# Setting the retaining ring so that the wafer edge carries no line load

A flat wafer pressed into a compliant polishing pad bends the pad surface at its edge, and the bent surface pushes back along a line. A retaining ring that depresses the pad by the right amount on the far side of the gap removes this line load. This page derives that depression, the load left by a worn ring, and the effect of a ring set too deep.

## Premises and conventions

1. The pad surface has a tension-like stiffness $T$ (force per length) and rests on independent springs of stiffness $k$ per area (pressure per depth). Both are constant.
2. The depression $w$ is positive downward, into the pad. Slopes are small, so the transverse force per unit length across a cut in the surface is $T\,w'$.
3. The wafer is rigid, flat and level, and sinks by a prescribed depth $w_0>0$. The ring face is also rigid, flat and level, and sinks by $w_r$.
4. The edge is first taken as straight. The wafer covers $x<0$, the gap is $0<x<g$, and the ring covers $x>g$. Nothing presses on the pad in the gap.
5. The load is static and frictionless. Contact can push but cannot pull.

A line load is a force per length of edge. It is positive when the wafer or ring pushes the pad down; the pad then pushes the wafer or ring up with the same strength.

## Force balance of the pad surface

Take a strip of the surface between $x$ and $x+dx$, of unit length along the edge. An applied pressure $q$ pushes it down with $q\,dx$, and the springs push it up with $k w\,dx$. The surface to the right pulls it down with $T w'(x+dx)$, and the surface to the left contributes $-T w'(x)$. The sum vanishes:

$$q = k w - T w''.$$

In the gap $q=0$, so

$$w''=\frac{w}{L^2},\qquad L=\sqrt{\frac{T}{k}}.$$

The length $L$ is the decay length of the pad surface.

Under the flat wafer $w''=0$, and the pressure is $q=k w_0$. At the edge, however, the slope may jump. Integrate the balance from $-\varepsilon$ to $+\varepsilon$ and let $\varepsilon\to0$. The spring term vanishes because $w$ is bounded, which leaves the concentrated load

$$P=T\left[w'(0^-)-w'(0^+)\right]=-T\,w'(0^+),$$

since $w'(0^-)=0$ under the flat wafer. An edge line load is therefore a kink in the pad surface. Removing the load means removing the kink.

## The wafer without a ring

With no ring the free surface extends to large $x$, where $w$ must stay bounded. Of the two solutions $e^{\pm x/L}$ this leaves the decaying one, and continuity at the edge gives

$$w=w_0e^{-x/L},\qquad w'(0^+)=-\frac{w_0}{L}.$$

The edge line load is

$$P_0=\frac{T w_0}{L}=w_0\sqrt{Tk}.$$

The springs outside the wafer give the same force: $\int_0^\infty k w_0e^{-x/L}dx=k w_0L=w_0\sqrt{Tk}$. The wafer edge holds down all of the pad surface beside it.

## The wafer with a ring

The functions $\cosh(x/L)$ and $\sinh(x/L)$ are two independent solutions of the gap equation. The solution with depth $w_0$ and slope $m$ at the wafer edge is

$$w(x)=w_0\cosh\frac{x}{L}+mL\sinh\frac{x}{L}.$$

The surface meets the inner edge of the ring at $w(g)=w_r$. Solving for $m$ gives

$$m=\frac{w_r-w_0\cosh(g/L)}{L\sinh(g/L)}.$$

With $P=-Tm$, the line load on the wafer edge is

$$P=\sqrt{Tk}\;\frac{w_0\cosh(g/L)-w_r}{\sinh(g/L)},$$

where $T/L=\sqrt{Tk}$ was used. For a given gap this load falls linearly as the ring is lowered, so it has one zero:

$$\boxed{w_r^*=w_0\cosh\frac{g}{L}}$$

At this setting the gap profile is $w=w_0\cosh(x/L)$. It leaves the wafer edge level, and the pressure under the wafer is $k w_0$ right up to the edge.

### Where the load goes

The ring face is flat, so the line load at its inner edge is $Q=T w'(g^-)$. Differentiating the gap profile and inserting $m$ gives

$$Q=\sqrt{Tk}\;\frac{w_r\cosh(g/L)-w_0}{\sinh(g/L)}.$$

At $w_r=w_r^*$ this becomes $Q^*=w_0\sqrt{Tk}\,\sinh(g/L)$. It equals the spring force of the whole gap, $\int_0^g k w_0\cosh(x/L)\,dx$. The ring has taken over the force that holds the gap surface down.

Away from its edges, the ring face presses with $k w_r^*$. Its pressure therefore exceeds the wafer pressure by the factor $\cosh(g/L)$. A ring set to the same pressure as the wafer has $w_r=w_0$ and leaves a positive line load for every $g>0$.

The pad surface beside the wafer is compared here for no ring, a ring at $w_r=w_0$ and a ring at $w_r^*$. All three profiles have an assumed $w_0$ of 60 µm, an assumed $T$ of 3000 N/m and an assumed $k$ of 500 kPa/mm, and the gap in the two cases with a ring is 2 mm. At the wafer edge the surface kinks upward most strongly without a ring and less with the ring at $w_r=w_0$, while at $w_r^*$ it leaves the edge level and the kink sits at the ring instead.

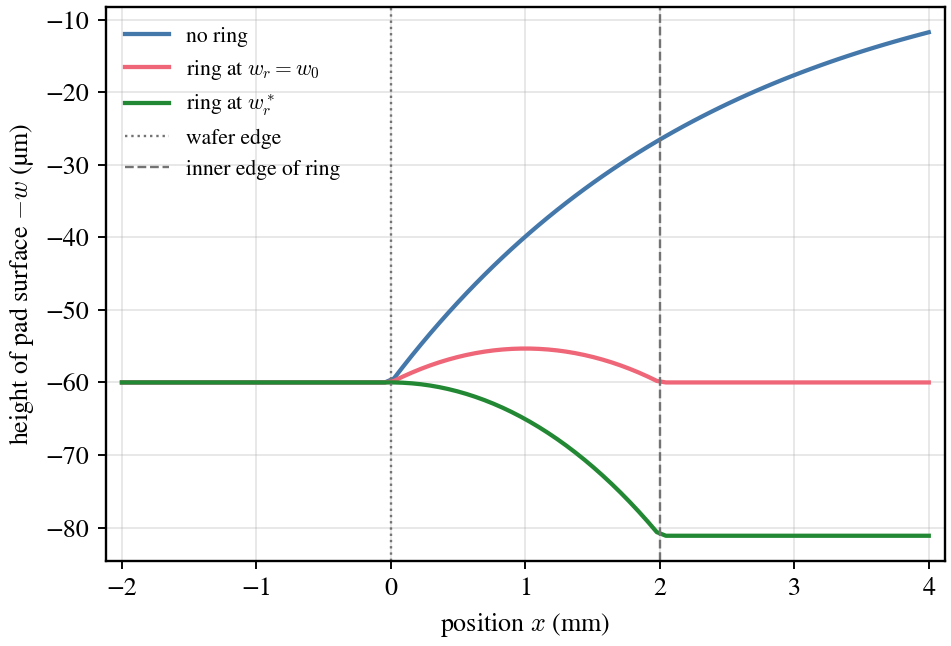

### Range of contact

The formula for $P$ assumes that the pad touches both the wafer edge and the inner edge of the ring. Contact cannot pull, so $P\ge0$ and $Q\ge0$. These two conditions give

$$\frac{w_0}{\cosh(g/L)}\le w_r\le w_0\cosh\frac{g}{L}.$$

The load-free setting is the upper end of this range.

## A worn ring

Let a new ring be set to $w_r^*$, and let its holder stay at the same height relative to the wafer. When the face has lost a thickness $\delta$, the ring depresses the pad by $w_r^*-\delta$. Inserting this in $P$ gives

$$P_\delta=\sqrt{Tk}\;\frac{\delta}{\sinh(g/L)}.$$

The load is proportional to the wear, and lowering the holder by $\delta$ removes it. The formula holds while $Q\ge0$, which requires

$$\delta\le w_0\left(\cosh\frac gL-\frac1{\cosh(g/L)}\right)=w_0\,\frac{\sinh^2(g/L)}{\cosh(g/L)}.$$

## A ring set too deep

For $w_r>w_r^*$ the formula for $P$ would demand a pull at the wafer edge. The pad instead separates from a strip of width $s$ along the edge, and contact ends at $x=-s$.

The slope just outside the contact follows from two conditions. The line load there cannot be negative, so the slope cannot be positive. The pad cannot enter the wafer, so $w\ge w_0$ in the strip and the slope cannot be negative. The slope is therefore zero, and the free surface is

$$w=w_0\cosh\frac{x+s}{L},\qquad -s\le x\le g.$$

Setting $w(g)=w_r$ gives the width of the unsupported strip:

$$s=L\,\operatorname{arcosh}\frac{w_r}{w_0}-g.$$

The applied pressure on this strip is zero. Setting the ring too deep thus replaces an excess edge load by a missing one.

## The round wafer

Now let the wafer have radius $R$ and sit centred in a ring of inner radius $R+g$. The transverse force through a circle of radius $r$ is $2\pi r\,T w'(r)$. Balancing an annulus of the gap gives

$$\frac1r\frac{d}{dr}\left(r\frac{dw}{dr}\right)=\frac{w}{L^2}.$$

Its solutions are the modified Bessel functions $I_0(r/L)$ and $K_0(r/L)$. With $a=R/L$, form the combinations

$$U(r)=a\left[I_0(r/L)K_1(a)+K_0(r/L)I_1(a)\right],$$

$$V(r)=R\left[I_0(r/L)K_0(a)-K_0(r/L)I_0(a)\right].$$

The derivatives $I_0'=I_1$ and $K_0'=-K_1$, together with the identity $I_0(a)K_1(a)+I_1(a)K_0(a)=1/a$, give

$$U(R)=1,\quad U'(R)=0,\quad V(R)=0,\quad V'(R)=1.$$

So $U$ takes the place of $\cosh(x/L)$, and $V$ that of $L\sinh(x/L)$. The profile is $w=w_0U+mV$, and the steps used for the straight edge give

$$P=T\,\frac{w_0U(R+g)-w_r}{V(R+g)},\qquad w_{r,\text{round}}^*=w_0\,U(R+g).$$

## Illustration: a 150 mm silicon wafer with a worn ring

The wafer diameter is 150 mm and the gap is 2 mm. The model pad has an assumed surface stiffness $T$ of 3000 N/m and an assumed spring stiffness $k$ of 500 kPa/mm. The wafer sinks by an assumed $w_0$ of 60 µm, and the ring face has lost an assumed thickness $\delta$ of 10 µm. The results belong to this model pad.

The decay length is $L=\sqrt{T/k}$ = 2.45 mm, so $g/L$ = 0.816 and $\cosh(g/L)$ = 1.35. The straight-edge formulas then give:

| Quantity | Value |
|---|---|
| Wafer pressure $k w_0$ | 30 kPa |
| Edge line load without a ring, $P_0$ | 73.5 N/m |
| Load-free ring depression $w_r^*$ | 81.1 µm |
| Ring face pressure $k w_r^*$ | 40.6 kPa |
| Depression by the worn ring, $w_r^*-\delta$ | 71.1 µm |
| Edge line load with the worn ring, $P_\delta$ | 13.5 N/m |

The worn ring leaves 18.3 % of the ringless edge load. The wear lies within the contact range derived above. At the load-free setting the steepest slope in the gap, $(w_0/L)\sinh(g/L)$, is 0.0223, in line with the small-slope premise.

For the round wafer the load-free depression is 80.9 µm, which differs from the straight-edge value by less than 1 %. With the worn ring at the depth in the table, the round formula gives an edge load of 13.4 N/m.

The correction is to lower the ring holder by the worn thickness, 10 µm. Lowering it by twice that amount would set the ring too deep by $\delta$ and, in the straight-edge model, leave a strip 0.398 mm wide at the wafer edge without pad contact.